\section*{Fourier path integrals: partial averaging as a bound}

A Fourier path integral writes each imaginary-time path as a straight line plus a sine series, and keeps the first $K$ coefficients of the series as integration variables. \emph{Plain truncation} sets the remaining coefficients to zero. \emph{Partial averaging} averages the potential over them before it is exponentiated. This page proves that the partially averaged partition function $Z_K$ is a lower bound on the partition function $Z$, that it does not decrease when $K$ grows, and that its error is at most of order $1/K^2$, whereas the error of plain truncation has a term of order $1/K$. The harmonic oscillator is then solved in closed form and evaluated for a model of the H$_2$ stretch.

\subsection*{Premises and conventions}

A particle of mass $m$ moves on the whole real line with the Hamiltonian $H=p^2/2m+V(x)$, at temperature $T$. We write
\begin{equation}
\beta=\frac{1}{k_BT},\qquad \lambda^2=\frac{\beta\hbar^2}{m},\qquad Z=\mathrm{Tr}\,e^{-\beta H},\qquad F=-k_BT\ln Z .
\end{equation}
Imaginary time is measured in units of $\beta\hbar$, so that the time variable $u$ runs from 0 to 1. The potential obeys three premises.

\begin{enumerate}
\item[(P1)] $V(x)\ge 0$. A potential that is bounded below is brought to this form by adding a constant, which multiplies $Z$ and its partially averaged and plainly truncated approximations by the same factor.
\item[(P2)] $V$ is twice continuously differentiable, and $|V''(x)|\le\kappa$ for some constant $\kappa>0$. Hence $V$ grows at most quadratically, and its Gaussian averages are finite.
\item[(P3)] $\int e^{-\gamma V(x)}\,dx$ is finite for every $\gamma>0$.
\end{enumerate}

We use Jensen's inequality for the exponential: if a random variable $X$ has a finite mean $\mathbb{E}[X]$, then
\begin{equation}\label{eq:jensen}
\mathbb{E}\bigl[e^{-X}\bigr]\ge e^{-\mathbb{E}[X]} .
\end{equation}
It follows by averaging the tangent-line inequality $e^{-X}\ge e^{-\bar X}\,[1-(X-\bar X)]$ with $\bar X=\mathbb{E}[X]$.

\subsection*{Step 1: the density matrix as an average over paths}

For a continuous potential that is bounded below, the Feynman--Kac formula gives the density matrix $\rho(x,x')=\langle x'|e^{-\beta H}|x\rangle$ as
\begin{equation}\label{eq:fk}
\rho(x,x')=\rho_{\rm f}(x,x')\,\mathbb{E}\bigl[e^{-A}\bigr],\qquad A=\beta\int_0^1V\bigl(x(u)\bigr)\,du .
\end{equation}
Here $A\ge0$ is the potential part of the action in units of $\hbar$, and
\begin{equation}
\rho_{\rm f}(x,x')=\frac{1}{\sqrt{2\pi\lambda^2}}\exp\left[-\frac{(x'-x)^2}{2\lambda^2}\right]
\end{equation}
is the density matrix of the free particle. The average $\mathbb{E}$ runs over the paths $x(u)=x+(x'-x)u+b(u)$, where $b$ is a Brownian bridge: a Gaussian process with zero mean, $b(0)=b(1)=0$, and covariance
\begin{equation}\label{eq:cov}
\mathbb{E}[b(u)b(v)]=\lambda^2G(u,v),\qquad G(u,v)=\min(u,v)-uv .
\end{equation}

The partition function is the integral of $\rho(x,x)$, so it involves closed paths, $x'=x$. We shall also need the partition function of the scaled potential $gV$ with $g>0$,
\begin{equation}\label{eq:Zg}
\mathcal{Z}(g)=\int\frac{dx}{\sqrt{2\pi\lambda^2}}\;\mathbb{E}\bigl[e^{-gA}\bigr],\qquad Z=\mathcal{Z}(1).
\end{equation}
It is finite. Indeed, \eqref{eq:jensen} applied to the integral over $u$ gives $e^{-gA}\le\int_0^1e^{-g\beta V(x+b(u))}du$. The shift $b(u)$ drops out on integrating over $x$, so $\mathcal{Z}(g)\le(2\pi\lambda^2)^{-1/2}\int e^{-g\beta V}dx$, which is finite by (P3).

The thermal average of a functional $X$ of the closed path is defined by
\begin{equation}\label{eq:thermal}
\langle X\rangle=\frac1Z\int\frac{dx}{\sqrt{2\pi\lambda^2}}\;\mathbb{E}\bigl[X\,e^{-A}\bigr].
\end{equation}
For a function $f$ of the position at one time, $\langle f(x(u))\rangle=\mathrm{Tr}[e^{-(1-u)\beta H}f\,e^{-u\beta H}]/Z$. The trace is cyclic, so this is the quantum thermal average $\langle f\rangle$ for every $u$. In particular $\langle A\rangle=\beta\langle V\rangle$. This average is finite, because $Ae^{-A}\le e^{-A/2}$ and $\mathcal{Z}(1/2)$ is finite.

\subsection*{Step 2: the Fourier coefficients are independent Gaussians}

The bridge vanishes at both ends, and we expand it in sines:
\begin{equation}\label{eq:series}
x(u)=x+(x'-x)u+\sum_{k=1}^\infty a_k\sin k\pi u,\qquad a_k=2\int_0^1b(u)\sin k\pi u\,du .
\end{equation}
The coefficients are linear in $b$, so they are jointly Gaussian with zero mean. To find their covariance, note that $G(u,v)$ as a function of $u$ vanishes at 0 and 1, is linear on either side of $v$, and has a slope that drops by 1 at $u=v$. It is therefore the Green function of $-d^2/du^2$ with fixed ends, and
\begin{equation}
\int_0^1G(u,v)\sin k\pi v\,dv=\frac{\sin k\pi u}{\pi^2k^2}.
\end{equation}
Together with $\int_0^1\sin k\pi u\,\sin l\pi u\,du=\delta_{kl}/2$, this gives
\begin{equation}\label{eq:sigma}
\begin{aligned}
\mathbb{E}[a_ka_l]&=4\lambda^2\int_0^1\!\!\int_0^1G(u,v)\sin k\pi u\,\sin l\pi v\,du\,dv=\sigma_k^2\,\delta_{kl},\\
\sigma_k^2&=\frac{2\lambda^2}{\pi^2k^2}=\frac{2\beta\hbar^2}{m\pi^2k^2}.
\end{aligned}
\end{equation}
Jointly Gaussian variables that are uncorrelated are independent, so the $a_k$ are independent. The kernel $G$ is continuous, symmetric and positive, and Mercer's theorem expands it in its eigenfunctions. On the diagonal $u=v$ the expansion reads
\begin{equation}\label{eq:mercer}
\sum_{k=1}^\infty\sigma_k^2\sin^2k\pi u=\lambda^2u(1-u).
\end{equation}
At fixed $u$ the series in \eqref{eq:series} is thus a sum of independent centred terms with summable variances, and it converges with probability one.

\subsection*{Step 3: averaging the potential over the tail}

Choose an integer $K\ge0$. Call $a_1,\dots,a_K$ the \emph{head} and the other coefficients the \emph{tail}, and split the path accordingly as $x(u)=x_K(u)+r_K(u)$, with
\begin{equation}
x_K(u)=x+(x'-x)u+\sum_{k=1}^Ka_k\sin k\pi u,\qquad r_K(u)=\sum_{k>K}a_k\sin k\pi u .
\end{equation}
Head and tail are independent, so the average factorises as $\mathbb{E}=\mathbb{E}_{\le}\mathbb{E}_{>}$, where $\mathbb{E}_{>}$ averages over the tail at fixed head and $\mathbb{E}_{\le}$ averages over the head.

At fixed $u$ the displacement $r_K(u)$ is Gaussian with zero mean. By \eqref{eq:mercer} its variance, the \emph{tail variance}, is
\begin{equation}\label{eq:tail}
s_K^2(u)=\sum_{k>K}\sigma_k^2\sin^2k\pi u=\frac{\beta\hbar^2}{m}\,u(1-u)-\sum_{k=1}^K\sigma_k^2\sin^2k\pi u .
\end{equation}
Its integral over time is
\begin{equation}\label{eq:tau}
\int_0^1s_K^2(u)\,du=\lambda^2\tau_K,\qquad \tau_K=\sum_{k>K}\frac{1}{\pi^2k^2}=\frac16-\sum_{k=1}^K\frac{1}{\pi^2k^2}.
\end{equation}
Comparing the sum with the integral of $1/k^2$ shows that $1/(K+1)\le\pi^2\tau_K\le1/K$ for $K\ge1$.

Define the smeared potential as the average of $V$ over a Gaussian of variance $s_K^2(u)$:
\begin{equation}\label{eq:smear}
V_K(x,u)=\int\frac{d\xi}{\sqrt{2\pi}}\,e^{-\xi^2/2}\,V\bigl(x+s_K(u)\,\xi\bigr).
\end{equation}
Since $V\ge0$, the tail average and the time integral in $A$ may be exchanged. Each time then contributes through the distribution of $r_K(u)$ at that one time, and the correlations of the tail between different times do not enter:
\begin{equation}\label{eq:AK}
A_K\equiv\mathbb{E}_{>}[A]=\beta\int_0^1V_K\bigl(x_K(u),u\bigr)\,du .
\end{equation}
The partially averaged density matrix is defined as
\begin{equation}\label{eq:rhoK}
\rho_K(x,x')=\rho_{\rm f}(x,x')\,\mathbb{E}_{\le}\bigl[e^{-A_K}\bigr],
\end{equation}
and its integral along the diagonal is
\begin{equation}\label{eq:ZK}
Z_K=\int\frac{dx}{\sqrt{2\pi\lambda^2}}\int\prod_{k=1}^K\frac{da_k}{\sqrt{2\pi\sigma_k^2}}\;\exp\left[-\sum_{k=1}^K\frac{a_k^2}{2\sigma_k^2}-A_K\right].
\end{equation}
This is an integral in $K+1$ dimensions with a positive integrand, which can therefore serve as a Monte Carlo weight. Plain truncation defines $Z_K^{\rm tr}$ by the same integral with $A_K$ replaced by
\begin{equation}
A_K^{\rm tr}=\beta\int_0^1V\bigl(x_K(u)\bigr)\,du .
\end{equation}
The corresponding free energies are $F_K=-k_BT\ln Z_K$ and $F_K^{\rm tr}=-k_BT\ln Z_K^{\rm tr}$.

\subsection*{Step 4: the bound and its monotonic rise}

Hold the end points and the head fixed, and apply \eqref{eq:jensen} to the tail average. By \eqref{eq:AK},
\begin{equation}\label{eq:tailjensen}
\mathbb{E}_{>}\bigl[e^{-A}\bigr]\ge e^{-A_K}.
\end{equation}
Averaging over the head and multiplying by the positive factor $\rho_{\rm f}$ preserve the inequality, so $\rho_K(x,x')\le\rho(x,x')$.

Next compare $K$ with $K+1$. The tail of order $K$ consists of $a_{K+1}$ and the tail of order $K+1$, and these are independent. The average that defines $A_K$ can therefore be taken in two stages, which gives $A_K=\mathbb{E}_{a_{K+1}}[A_{K+1}]$. Applying \eqref{eq:jensen} to the single variable $a_{K+1}$ yields
\begin{equation}
\mathbb{E}_{a_{K+1}}\bigl[e^{-A_{K+1}}\bigr]\ge e^{-A_K}.
\end{equation}
Averaging this over $a_1,\dots,a_K$ gives $\rho_{K+1}\ge\rho_K$. For every pair of end points we have shown that
\begin{equation}\label{eq:rhochain}
\rho_K(x,x')\le\rho_{K+1}(x,x')\le\rho(x,x').
\end{equation}
Setting $x'=x$ and integrating over $x$ gives the central result,
\begin{equation}\label{eq:chain}
Z_0\le Z_1\le Z_2\le\dots\le Z,\qquad F_0\ge F_1\ge F_2\ge\dots\ge F .
\end{equation}

The argument rests on the independence of the coefficients and the convexity of the exponential, so it carries over to $N$ particles with coordinates $\mathbf{R}$ and a continuous, non-negative potential of at most polynomial growth. Each Cartesian coordinate then has its own independent bridge, and \eqref{eq:smear} smears each coordinate with the tail variance that belongs to its mass. Inequality \eqref{eq:rhochain} follows as before for $\rho(\mathbf{R},\mathbf{R}')$, and its diagonal gives \eqref{eq:chain} for distinguishable particles. For identical bosons the partition function is $(1/N!)\sum_{\mathcal P}\int\rho(\mathbf{R},\mathcal P\mathbf{R})\,d\mathbf{R}$, summed over the permutations $\mathcal P$. All terms enter with positive weight, so \eqref{eq:chain} holds for bosons when $\rho_K$ is used in each term. The remaining steps concern one particle on a line under (P1)--(P3).

\subsection*{Step 5: convergence, with an error of order at most $1/K^2$}

To show that the rising sequence reaches $Z$, we bound $Z_K$ from below. The first ingredient is a limit on how strongly $A$ depends on the tail. By Taylor's theorem, (P1) and (P2),
\begin{equation}
0\le V\!\left(x-\frac{V'(x)}{\kappa}\right)\le V(x)-\frac{V'(x)^2}{2\kappa},\qquad\text{so that}\qquad V'(x)^2\le2\kappa V(x).
\end{equation}
The derivative of the action with respect to a coefficient is $\partial A/\partial a_k=\beta\int_0^1V'(x(u))\sin k\pi u\,du$. The functions $\sqrt2\sin k\pi u$ are orthonormal, and $\sigma_k\le\sigma_{K+1}$ throughout the tail. Bessel's inequality therefore gives
\begin{equation}\label{eq:grad}
\sum_{k>K}\sigma_k^2\left(\frac{\partial A}{\partial a_k}\right)^2\le\frac{\sigma_{K+1}^2\beta^2}{2}\int_0^1V'\bigl(x(u)\bigr)^2du\le2\eta_KA,
\end{equation}
where
\begin{equation}\label{eq:eta}
\eta_K=\frac{\beta\kappa\,\sigma_{K+1}^2}{2}=\frac{\beta\kappa\lambda^2}{\pi^2(K+1)^2}.
\end{equation}

The second ingredient is the Gaussian logarithmic Sobolev inequality. It holds for finitely or countably many independent centred Gaussian variables, and for a function $f$ of them that is square integrable together with its gradient. For the tail it reads
\begin{equation}\label{eq:lsi}
\mathbb{E}_{>}[f^2\ln f^2]-\mathbb{E}_{>}[f^2]\ln\mathbb{E}_{>}[f^2]\le2\,\mathbb{E}_{>}\left[\sum_{k>K}\sigma_k^2\left(\frac{\partial f}{\partial a_k}\right)^2\right].
\end{equation}
Take $f=e^{-tA/2}$ with $t>0$. This function is bounded, and by \eqref{eq:grad} so is the sum on the right, so the conditions are met. Define
\begin{equation}
\psi(t)=\ln\mathbb{E}_{>}\bigl[e^{-tA}\bigr],\qquad \psi'(t)=-\frac{\mathbb{E}_{>}[Ae^{-tA}]}{\mathbb{E}_{>}[e^{-tA}]},
\end{equation}
for which $\psi(0)=0$ and $\psi'(0)=-A_K$. The left side of \eqref{eq:lsi} equals $(t\psi'-\psi)\,e^{\psi}$. By \eqref{eq:grad} the right side is at most $t^2\eta_K\,\mathbb{E}_{>}[Ae^{-tA}]=-t^2\eta_K\psi'e^{\psi}$. Hence $t(1+\eta_Kt)\psi'-\psi\le0$, which is the statement
\begin{equation}
\frac{d}{dt}\left[\left(\frac1t+\eta_K\right)\psi(t)\right]=\frac{t(1+\eta_Kt)\,\psi'(t)-\psi(t)}{t^2}\le0 .
\end{equation}
The expression in square brackets tends to $\psi'(0)=-A_K$ as $t\to0$ and does not increase, so it is at most $-A_K$ for all $t>0$.

Now let $K$ be large enough that $\eta_K<1$, and choose $t=g_K\equiv1/(1-\eta_K)$. For this value $1/t+\eta_K=1$, so $\psi(g_K)\le-A_K$. Together with \eqref{eq:tailjensen} this encloses the partially averaged weight from both sides:
\begin{equation}
\mathbb{E}_{>}\bigl[e^{-g_KA}\bigr]\le e^{-A_K}\le\mathbb{E}_{>}\bigl[e^{-A}\bigr].
\end{equation}
Averaging over the head and integrating over $x$ gives
\begin{equation}\label{eq:sandwich}
\mathcal{Z}(g_K)\le Z_K\le Z .
\end{equation}
By \eqref{eq:Zg} and \eqref{eq:thermal}, $\mathcal{Z}(g)=Z\,\langle e^{-(g-1)A}\rangle$. Jensen's inequality for the thermal average makes this at least $Z\,e^{-(g-1)\beta\langle V\rangle}$. Taking logarithms in \eqref{eq:sandwich} and using $g_K-1=\eta_K/(1-\eta_K)$, we obtain
\begin{equation}\label{eq:bound}
0\le F_K-F\le\frac{\eta_K}{1-\eta_K}\,\langle V\rangle\qquad(\eta_K<1).
\end{equation}
Since $\eta_K$ is proportional to $1/(K+1)^2$, the sequence $Z_K$ converges to $Z$, and $Z-Z_K=O(K^{-2})$. The error of partial averaging has no term of order $1/K$.

\subsection*{Step 6: the $1/K$ error of plain truncation}

The two schemes differ by $\delta_K=A_K-A_K^{\rm tr}$, which does not depend on the tail. Insert Taylor's formula with integral remainder,
\begin{equation}
V(x+s\xi)=V(x)+s\xi\,V'(x)+s^2\xi^2\int_0^1(1-t)\,V''(x+ts\xi)\,dt,
\end{equation}
into \eqref{eq:smear}. The term linear in $\xi$ averages to zero, and
\begin{equation}\label{eq:delta}
\delta_K=\frac{\beta}{2}\int_0^1s_K^2(u)\,W_K(u)\,du,
\end{equation}
where
\begin{equation}
W_K(u)=2\int\frac{d\xi}{\sqrt{2\pi}}\,\xi^2e^{-\xi^2/2}\int_0^1(1-t)\,V''\bigl(x_K(u)+t\,s_K(u)\,\xi\bigr)\,dt .
\end{equation}
The weight that multiplies $V''$ here is non-negative and integrates to 1, so $|W_K|\le\kappa$. By \eqref{eq:tau}, $|\delta_K|\le\beta\kappa\lambda^2/(2\pi^2K)$ for every path and every $K\ge1$.

Because $e^{-A_K^{\rm tr}}=e^{-A_K}e^{\delta_K}$, the two partition functions differ by
\begin{equation}
Z_K^{\rm tr}-Z_K=\int\frac{dx}{\sqrt{2\pi\lambda^2}}\;\mathbb{E}_{\le}\bigl[e^{-A_K}\bigl(e^{\delta_K}-1\bigr)\bigr].
\end{equation}
Replace $e^{-A_K}$ on the right by $\mathbb{E}_{>}[e^{-A}]$, which turns the integral into $Z\langle e^{\delta_K}-1\rangle$. The difference of the two weights is non-negative by \eqref{eq:tailjensen} and integrates to $Z-Z_K=O(K^{-2})$. It multiplies a factor that is uniformly $O(K^{-1})$, so the replacement changes the integral by $O(K^{-3})$. With $e^{\delta_K}-1=\delta_K+O(K^{-2})$, and with \eqref{eq:bound} used once more to replace $Z_K$ by $Z$ on the left,
\begin{equation}\label{eq:trdelta}
\frac{Z_K^{\rm tr}-Z}{Z}=\langle\delta_K\rangle+O(K^{-2}).
\end{equation}

It remains to find the limit of $K\langle\delta_K\rangle$. Write the tail variance as
\begin{equation}
s_K^2(u)=\frac{\lambda^2}{\pi^2}\sum_{k>K}\frac{1-\cos2k\pi u}{k^2}.
\end{equation}
For $0<u<1$, any sum of consecutive terms $\cos2k\pi u$ is at most $1/\sin\pi u$ in magnitude. Summation by parts then bounds the cosine part of the series by $1/[(K+1)^2\sin\pi u]$. Hence $Ks_K^2(u)\to\lambda^2/\pi^2$, while $0\le Ks_K^2(u)\le2\lambda^2/\pi^2$ for all $u$. In the same limit $x_K(u)\to x(u)$ with probability one and $s_K(u)\to0$, so $W_K(u)\to V''(x(u))$, because $V''$ is continuous and bounded. The bounded convergence theorem, applied to \eqref{eq:delta} and \eqref{eq:trdelta}, gives
\begin{equation}\label{eq:trlimit}
\lim_{K\to\infty}K\,\frac{Z_K^{\rm tr}-Z}{Z}=\frac{\beta\lambda^2}{2\pi^2}\,\langle V''\rangle=\frac{\beta^2\hbar^2}{2\pi^2m}\,\langle V''\rangle .
\end{equation}
When $\langle V''\rangle$ is positive, plain truncation thus overestimates $Z$ at large $K$ by an amount of order $1/K$. By \eqref{eq:trdelta} this term is the mean potential action of the discarded tail, which partial averaging restores through the smearing.

\subsection*{The harmonic oscillator in closed form}

The potential $V=m\omega^2x^2/2$ satisfies (P1)--(P3) with $\kappa=m\omega^2$. Introduce
\begin{equation}
\theta=\beta\hbar\omega,\qquad q_k=\frac{\theta^2}{\pi^2k^2},\qquad y=\frac{x}{\lambda},\qquad z_k=\frac{a_k}{\lambda}.
\end{equation}
Then $\beta\kappa\lambda^2=\theta^2$, and \eqref{eq:eta} becomes $\eta_K=q_{K+1}$. The smearing \eqref{eq:smear} adds $m\omega^2s_K^2(u)/2$ to the potential. By \eqref{eq:tau}, $\delta_K=\theta^2\tau_K/2$ is then the same for all paths.

For a closed path the orthogonality of the sines gives
\begin{equation}
A_K^{\rm tr}=\frac{\theta^2}{2}\left[y^2+2y\sum_{k=1}^Kc_kz_k+\frac12\sum_{k=1}^Kz_k^2\right],
\end{equation}
where $c_k=\int_0^1\sin k\pi u\,du$ equals $2/(\pi k)$ for odd $k$ and vanishes for even $k$. Each $z_k$ has variance $2/(\pi^2k^2)$ and is integrated by completing the square:
\begin{equation}
\sqrt{\frac{\pi k^2}{4}}\int dz\,\exp\left[-\frac{\pi^2k^2+\theta^2}{4}z^2-\theta^2c_kyz\right]=\frac{1}{\sqrt{1+q_k}}\exp\left[\frac{\theta^4c_k^2y^2}{\pi^2k^2+\theta^2}\right].
\end{equation}
The product of these factors with $e^{-\theta^2y^2/2}$ is $P_K^{-1/2}e^{-\theta^2D_Ky^2/2}$, where
\begin{equation}\label{eq:PD}
P_K=\prod_{k=1}^K(1+q_k),\qquad D_K=1-\sum_{\substack{k\le K\\ k\ {\rm odd}}}\frac{8\,q_k}{\pi^2k^2(1+q_k)},
\end{equation}
and $P_0=D_0=1$. The last integral, over $y$ with the measure $dy/\sqrt{2\pi}$, yields
\begin{equation}\label{eq:ho}
Z_K^{\rm tr}=\frac{1}{\theta\sqrt{P_KD_K}},\qquad Z_K=Z_K^{\rm tr}\,e^{-\theta^2\tau_K/2}.
\end{equation}

As $K\to\infty$, Euler's product for the hyperbolic sine gives $P_\infty=\sinh\theta/\theta$. Each term of the sum in $D_K$ equals $8/(\pi^2k^2)-8/(\pi^2k^2+\theta^2)$. Summed over all odd $k$, the first part gives 1, and the second gives $(2/\theta)\tanh(\theta/2)$ by the partial-fraction series of the hyperbolic tangent. Thus $D_\infty=(2/\theta)\tanh(\theta/2)$, and both sequences in \eqref{eq:ho} tend to
\begin{equation}\label{eq:Zho}
Z=\frac{1}{2\sinh(\theta/2)},
\end{equation}
which is the sum of $e^{-\theta(n+1/2)}$ over the levels $n=0,1,2,\dots$ Scaling the potential by $g$ replaces $\theta$ by $\theta\sqrt g$. Since $\beta\langle V\rangle=-d\ln\mathcal{Z}/dg$ at $g=1$, the mean potential energy in \eqref{eq:bound} is
\begin{equation}\label{eq:Vho}
\langle V\rangle=\frac{\hbar\omega}{4}\coth\frac\theta2 .
\end{equation}

Dividing \eqref{eq:ho} by its limit gives the two errors:
\begin{equation}\label{eq:errtr}
\ln\frac{Z_K^{\rm tr}}{Z}=\frac12\sum_{k>K}\ln(1+q_k)-\frac12\ln\frac{D_K}{D_\infty},
\end{equation}
\begin{equation}\label{eq:errpa}
\ln\frac{Z_K}{Z}=-\frac12\sum_{k>K}\bigl[q_k-\ln(1+q_k)\bigr]-\frac12\ln\frac{D_K}{D_\infty}.
\end{equation}
Every bracket in \eqref{eq:errpa} is positive, and $D_K$ falls towards $D_\infty$ from above. For the oscillator $Z_K$ therefore lies strictly below $Z$ and rises strictly with $K$. The smearing has subtracted from each logarithm its term linear in $q_k$, and these linear terms make up the $1/K$ error of \eqref{eq:errtr}.

For large $K$ at fixed $\theta$, the bracket is $q_k^2/2+O(k^{-6})$. To leading order the sum of $k^{-4}$ over $k>K$ is $K^{-3}/3$, and its part with odd $k$ is half of that. The first term of \eqref{eq:errpa} is thus $-\theta^4/(12\pi^4K^3)$ to leading order, and $D_K-D_\infty$ is $4\theta^2/(3\pi^4K^3)$. Collecting terms,
\begin{equation}\label{eq:asytr}
\beta\,(F-F_K^{\rm tr})=\frac{C_1}{K}+O(K^{-2}),\qquad C_1=\frac{\theta^2}{2\pi^2},
\end{equation}
\begin{equation}\label{eq:asypa}
\beta\,(F_K-F)=\frac{C_3}{K^3}+O(K^{-4}),\qquad C_3=\frac{\theta^3}{12\pi^4}\left(\theta+4\coth\frac\theta2\right).
\end{equation}
The coefficient $C_1$ is the general result \eqref{eq:trlimit} with $V''=m\omega^2$. The error of partial averaging for the oscillator falls as $1/K^3$, one power faster than the general bound \eqref{eq:bound} requires.

\subsection*{Numerical illustration: a harmonic H$_2$ stretch}

Model the stretch of H$_2$ as a harmonic oscillator whose coordinate $x$, the displacement of the bond length from equilibrium, runs over the whole line. Rotation and translation are not part of the model. The mass is the reduced mass $m=m_{\rm H}/2$, with $m_{\rm H}=1.008$ amu. The wavenumber is an assumed model parameter, $\tilde\nu=4400$ cm$^{-1}$, and $\omega=2\pi c\tilde\nu$ with $c$ the speed of light. All results below are those of this model.

At $T=500$ K we have $k_BT=43.1$ meV and $\hbar\omega=546$ meV, so that $\theta=12.66$. Equations \eqref{eq:Zho} and \eqref{eq:Vho} give $Z=0.00178$, $F=273$ meV and $\langle V\rangle=136$ meV. The thermal length is $\lambda=0.439$~\AA. The root-mean-square smearing width along the path, $\lambda\sqrt{\tau_K}$, is $0.179$~\AA\ for $K=0$ and $0.048$~\AA\ for $K=8$.

The table follows from \eqref{eq:tau}, \eqref{eq:PD} and \eqref{eq:ho}. Its last column is the upper bound \eqref{eq:bound} on $F_K-F$. That bound needs $\eta_K=q_{K+1}<1$, which here holds from $K=4$ on.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$K$ & $Z_K^{\rm tr}/Z$ & $Z_K/Z$ & $F-F_K^{\rm tr}$ (meV) & $F_K-F$ (meV) & bound (meV)\\
\hline
0 & 44.348 & 0.000070 & 163 & 412 & --\\
1 & 21.964 & 0.116688 & 133 & 92.6 & --\\
2 & 9.764 & 0.395071 & 98.2 & 40.0 & --\\
4 & 4.727 & 0.783358 & 66.9 & 10.5 & 253\\
8 & 2.485 & 0.956848 & 39.2 & 1.90 & 34.2\\
16 & 1.625 & 0.993629 & 20.9 & 0.275 & 8.12\\
32 & 1.283 & 0.999155 & 10.7 & 0.0364 & 2.06\\
64 & 1.134 & 0.999892 & 5.42 & 0.00466 & 0.526\\
128 & 1.065 & 0.999986 & 2.72 & 0.000589 & 0.133\\
\hline
\end{tabular}
\end{center}

The ratio $Z_K/Z$ rises towards 1 from below, as \eqref{eq:chain} requires, and $F_K-F$ stays under the bound in each row where the bound applies. Plain truncation overestimates $Z$ in every row.

The asymptotic coefficients are $C_1=8.12$ and $C_3=28.9$. At $K=128$ the leading terms of \eqref{eq:asytr} and \eqref{eq:asypa} give free-energy errors of $2.73$ meV and $0.000594$ meV, both within 2 percent of the tabulated values. Doubling $K$ from 64 to 128 divides the error of plain truncation by $1.99$ and that of partial averaging by $7.92$, to be compared with the limiting factors 2 and 8. With 8 coefficients, partial averaging has a free-energy error of $1.90$ meV, smaller than the $2.72$ meV that plain truncation leaves with 128.

The gap between the two free-energy errors widens steadily with $K$ on the logarithmic axes of the figure, where the points are the tabulated values for $T=500$ K and $\theta=12.66$. Each set of points approaches its leading term, \eqref{eq:asytr} or \eqref{eq:asypa}, from below, with a limiting slope of $-1$ for plain truncation and $-3$ for partial averaging. The general bound \eqref{eq:bound} tends to a slope of $-2$ and lies well above the error of partial averaging throughout.

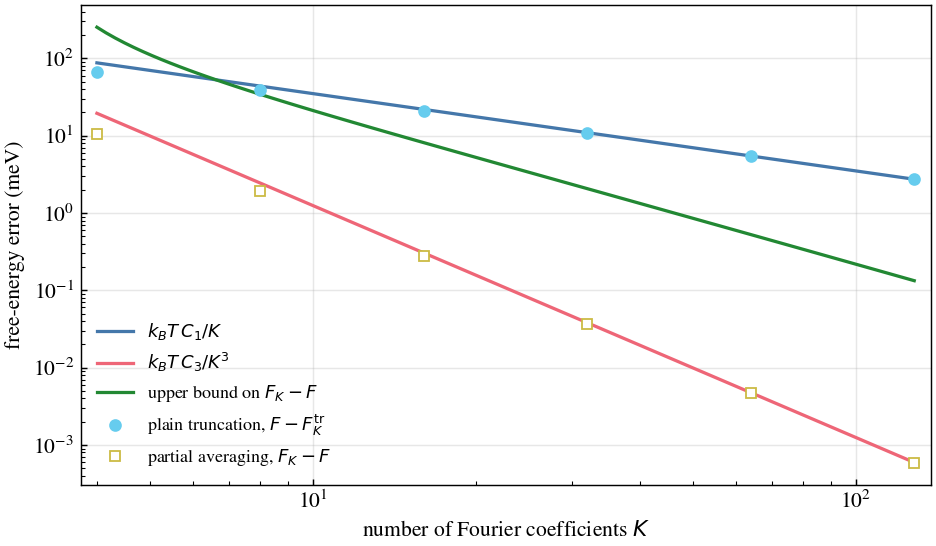

